# Finding the amplitude of a third beam from a TM image

**Problem.** Two equal plane waves of 193 nm light, each of amplitude $E_0$, cross in a resist of index 1.7 at $\theta = 39.1^\circ$ to the normal $z$. Their electric fields lie in the plane of incidence (TM). A third beam of amplitude $gE_0$ travels along $z$, in phase with the others at $z=0$. Absorption and reflection are neglected. Find $g$ for curve X from the position of its minima, then check the result by a second route.

**Setting up.** With $\phi = \pi x/P$ and $P = 90$ nm, the third beam adds only to the transverse field:

$$\frac{|E|^2}{E_0^2} = (g + 2\cos\theta\cos\phi)^2 + (2\sin\theta\sin\phi)^2 .$$

The second term is the longitudinal field $E_z$. Setting the derivative to zero gives the off-centre minima,

$$\cos\phi = -\frac{g\cos\theta}{2\cos 2\theta},$$

which is the rising part of the yellow curve in panel (b).

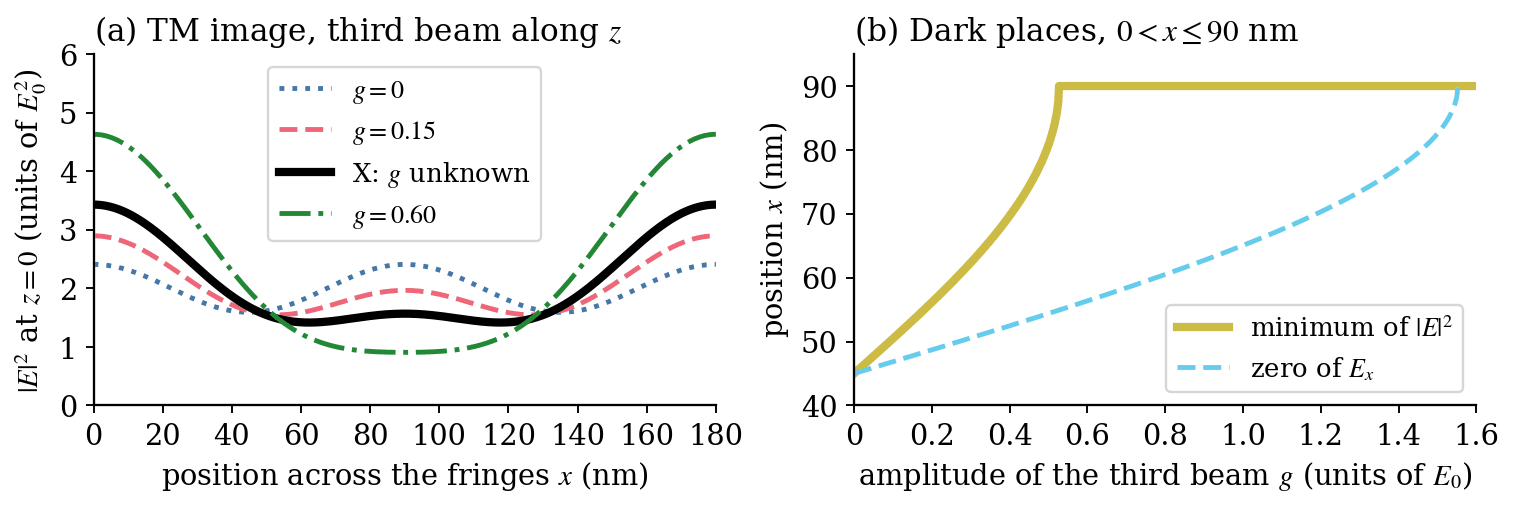

**Step 1: position.** Find the left-hand minimum of the black curve in (a). Enter (b) at that height, go across to the yellow curve and down to the axis: $g \approx 0.3$. The minimum is shallow. An error of 2 nm in its position shifts $g$ by about 0.03.

The dashed curve, at the same height, gives nearly three times this amplitude. It would be the right one for an absorber that responds to $E_x$ alone. In the full $|E|^2$, $E_z$ cancels about two thirds of the two-beam modulation: the coefficient of $\cos^2\phi$ falls from $4\cos^2\theta = 2.41$ to $4\cos2\theta = 0.82$. The third beam's term, $4g\cos\theta\cos\phi$, is untouched, so a given shift of the minimum needs only about a third of the amplitude.

**Step 2: heights.** At $x=0$ and $x=90$ nm, $E_z$ vanishes, so the square roots of the heights are $2\cos\theta + g$ and $|2\cos\theta - g|$. Curve X reads about 3.4 and 1.6 there, with roots 1.844 and 1.265.

- Half the difference: 0.29
- Half the sum: 1.55

One of these is $g$ and the other $2\cos\theta$. Since $2\cos 39.1^\circ = 1.55$, the smaller is $g$. The two routes agree, and the half-sum also confirms the vertical scale.

**Result:** $g \approx 0.3$, or about 9 % of the intensity of either oblique beam.

**Where step 1 stops working.** Follow the yellow curve to its corner. There the two minima merge at the centre, at

$$g = \frac{2\cos2\theta}{\cos\theta} \approx 0.53 .$$

For any stronger third beam on the plot, the position of the minimum says only that $g$ lies beyond the corner. The green curve is such a case, but its heights still carry the answer: repeat step 2 on it and compare with the legend.